CHEMICAL SHRINK OF A RESIST TRENCH: FOUR CELLS AND THE DIFFUSION LAW

1. Setting and conventions

A trench in a chemically amplified i-line resist is filled with a coating that contains a melamine crosslinker. Acid left in the resist wall diffuses into the coating during a bake and catalyses crosslinking there.

Premises:
- One dimension. x = 0 is the original wall surface, x < 0 is resist, x > 0 is coating.
- At t = 0 the acid concentration is c₀ in the resist and zero in the coating.
- The diffusivity D is the same constant in both. Acid is neither lost nor made.
- Concentration is continuous across x = 0.
- Coating with c > c* at the end of the bake is insoluble. The rest is rinsed away.

The added wall thickness w is the distance from x = 0 to the point where c = c*. Two ratios recur:
θ = c*/c₀ and r = 2c*/c₀ = 2θ.

General statement, for a thick wall and a thick coating:
w = 2√(Dt) erfcinv(r), for c* < c₀/2.
Here erfc(z) = (2/√π) ∫ exp(−s²) ds from z to ∞, and erfcinv is its inverse.

2. A four-cell chain with a curved coating profile

Take four cells of equal width a. Cells 1 and 2 are resist, cells 3 and 4 are coating. The outer faces are closed. With one coating cell there would be a single coating value. Two coating cells give the profile two slopes, so it can bend.

The flux from cell i to cell i+1 is D(cᵢ − cᵢ₊₁)/a. Divide the net inflow by a, and set
uᵢ = cᵢ/c₀, τ = Dt/a².

With a prime for d/dτ:
u₁′ = u₂ − u₁
u₂′ = u₁ − 2u₂ + u₃
u₃′ = u₂ − 2u₃ + u₄
u₄′ = u₃ − u₄
Start: (u₁, u₂, u₃, u₄) = (1, 1, 0, 0).

3. Closed solution

Symmetry. Reverse the order of the cells and replace each u by 1 − u. Equations and start are unchanged. Hence at every time
u₁ + u₄ = 1, u₂ + u₃ = 1.

Two unknowns remain. Define
q = 1 − 2u₃, p = 1 − 2u₄.

Then u₂ = (1 + q)/2, and the last two rate equations become
q′ = p − 3q
p′ = q − p
with p = q = 1 at τ = 0.

Take out a common decay: p = e^(−2τ) P, q = e^(−2τ) Q. Then
P′ = P + Q, Q′ = P − Q,
so P″ = 2P and Q″ = 2Q. The starting values are P = 1, P′ = 2, Q = 1, Q′ = 0. Therefore

q = e^(−2τ) cosh(√2 τ)
p = e^(−2τ) [cosh(√2 τ) + √2 sinh(√2 τ)]

and the coating concentrations are
c₃ = c₀(1 − q)/2, c₄ = c₀(1 − p)/2.

Since p and q are positive at every finite time, both coating cells stay below c₀/2.

4. Added thickness in the chain

Reading rule: assign each cᵢ to the centre of its cell and join neighbouring centres by straight lines. The coating centres lie at a/2 and 3a/2. Because u₂ + u₃ = 1, the line between cells 2 and 3 passes through c₀/2 at x = 0.

Call the thickness read from the four cells w₄.

Case A, threshold between the interface and cell 3 (1 − q ≤ r < 1):
w₄ = a(1 − r)/(2q).

Case B, threshold between cells 3 and 4 (1 − p ≤ r ≤ 1 − q):
w₄ = a/2 + a(1 − q − r)/(p − q),
p − q = √2 e^(−2τ) sinh(√2 τ).

The two forms meet at r = 1 − q, where both give a/2. For r < 1 − p the threshold lies beyond the last centre, and the rule gives no value.

As r → 1, case A gives w₄ → 0. For r ≥ 1 no point of the coating profile lies above the threshold. The condition c* < c₀/2 is therefore already a property of the four cells.

5. The general law

Replace four cells by many cells of width a → 0, with both outer faces moved to infinity. The second difference divided by a² becomes a second derivative:
∂c/∂t = D ∂²c/∂x².

Acid that starts at y spreads as a Gaussian of variance 2Dt. Add up the sources in the wall:
c(x,t) = c₀ ∫ exp[−(x − y)²/(4Dt)]/√(4πDt) dy, y from −∞ to 0.

With s = (x − y)/(2√(Dt)) this is
c(x,t) = (c₀/2) erfc[x/(2√(Dt))].

Set c = c* at x = w:
erfc[w/(2√(Dt))] = 2c*/c₀ = r,
w = 2√(Dt) erfcinv(r).

For x > 0 the erfc is below 1, so a positive w requires c* < c₀/2.

6. Numbers

Model parameters, all assumed: D = 4 nm²/s, a = 20 nm, c*/c₀ = 0.2. Then r = 0.400 and erfcinv(r) = 0.5951.

For each bake time: the scaled time τ, the chain thickness w₄ (case B at all four times), the law's thickness w, and the scaled chain thickness g = w₄/(2√(Dt)).

t = 35 s: τ = 0.350; w₄ = 12.3 nm; w = 14.1 nm; g = 0.519
t = 50 s: τ = 0.500; w₄ = 16.8 nm; w = 16.8 nm; g = 0.595
t = 70 s: τ = 0.700; w₄ = 21.0 nm; w = 19.9 nm; g = 0.627
t = 90 s: τ = 0.900; w₄ = 24.6 nm; w = 22.6 nm; g = 0.650

In the law, g would equal erfcinv(r) at every time. In the chain it rises from line to line. The chain is below the law at 35 s and 50 s and above it at 70 s and 90 s. The close values at 50 s belong to this crossing and do not show that four cells resolve the profile.

Bake time t is the horizontal axis of the plot, which shows w₄ (case A, then case B) and the law's w for fixed D = 4 nm²/s, a = 20 nm and c*/c₀ = 0.2. The curves cross twice: the chain lies above the law at the shortest times, then below it, and above it again after the crossing near 50 s.

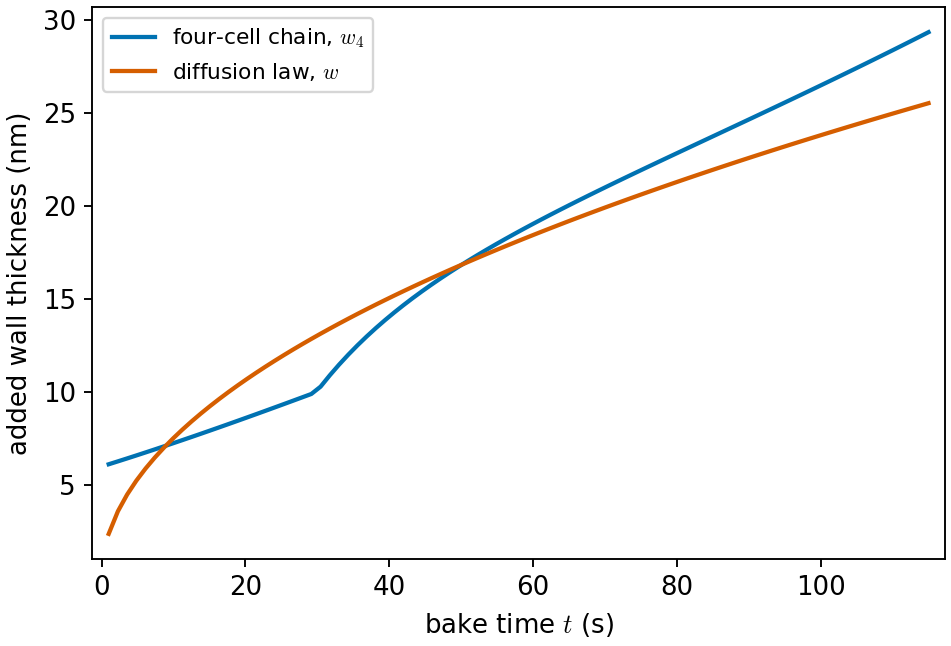

7. What agrees and what differs

Identical in chain and law:
- The interface concentration is c₀/2 for all t > 0.
- c* and c₀ enter the thickness through r alone.
- D and t enter through the product Dt alone.
- A positive thickness requires c* < c₀/2.

Different:
- The chain has a length a of its own. Its thickness has the form a f(r, Dt/a²), while the law has the form √(Dt) f(r). The pure square-root growth belongs to the law.
- Start. At τ = 0, q = 1 and case A gives w₄ = a(1 − r)/2, not zero. The straight line from cell 2 to cell 3 spreads the initial step over one cell width.
- End. The closed chain tends to c₀/2 in every cell. The threshold reaches the last centre, 3a/2 = 30 nm, when p = 1 − r, which is at t = 118 s. The law gives 25.9 nm at that time.

8. Separating the two causes

The chain departs from the law's premises in two ways: coarse cells, and a wall and coating of thickness 2a each. Refine first, then enlarge, at t = 90 s. The finer cells have an assumed width b = 2 nm, and the same rate equations and reading rule apply.

For N cells of width b, half of them resist, expand the start in the modes of the closed chain. The m-th coating cell, centred at (m − 1/2)b, then has
c/c₀ = 1/2 − (1/N) Σ sin[(2m − 1)φₙ]/sin φₙ · exp[−4(Dt/b²) sin² φₙ],
φₙ = nπ/(2N), n = 1, 3, ..., N − 1.
The threshold lies between the centre of coating cell 12 and the next one for N = 40, and between the centre of coating cell 11 and the next one for N = 80.

4 cells of width a, extent 2a on each side: 24.65 nm
40 cells of width b, extent 2a on each side: 24.48 nm
80 cells of width b, extent 4a on each side: 22.58 nm
Law, unlimited extent: 22.58 nm

Refinement at fixed extent lowers the thickness by 0.17 nm. Doubling the extent lowers it by a further 1.91 nm. In this sequence the finite extent accounts for the larger part of the excess at this time: acid reflected at the closed outer face of the coating raises c near the threshold.

9. The trench opening

Let the trench be W = 400 nm wide, with a thick wall on each side. The diffusion equation is linear and D is uniform, so the contributions of the two walls add:
c = (c₀/2) {erfc[x/(2√(Dt))] + erfc[(W − x)/(2√(Dt))]}.

At t = 90 s and x = w, the opposite wall contributes a fraction 1.5 × 10⁻⁴⁴ of c*. Dropping that term leaves the single-wall law on each side, and the opening becomes
W − 2w = 355 nm.

10. Two exercises

(a) Which bake time gives w = 30 nm in the law, with the parameters of section 6?

Solve for t: t = w²/{4D [erfcinv(r)]²} = 159 s.

(b) Which ratio c*/c₀ places the edge at the centre of cell 3 after 50 s? Compare with the law at the same point.

Chain: c*/c₀ = (1 − q)/2 = 0.268.
Law: c*/c₀ = (1/2) erfc[a/(4√(Dt))] = 0.309.
The thickness is the same a/2 in both, so the difference between the ratios is the difference between the two concentration profiles at that point.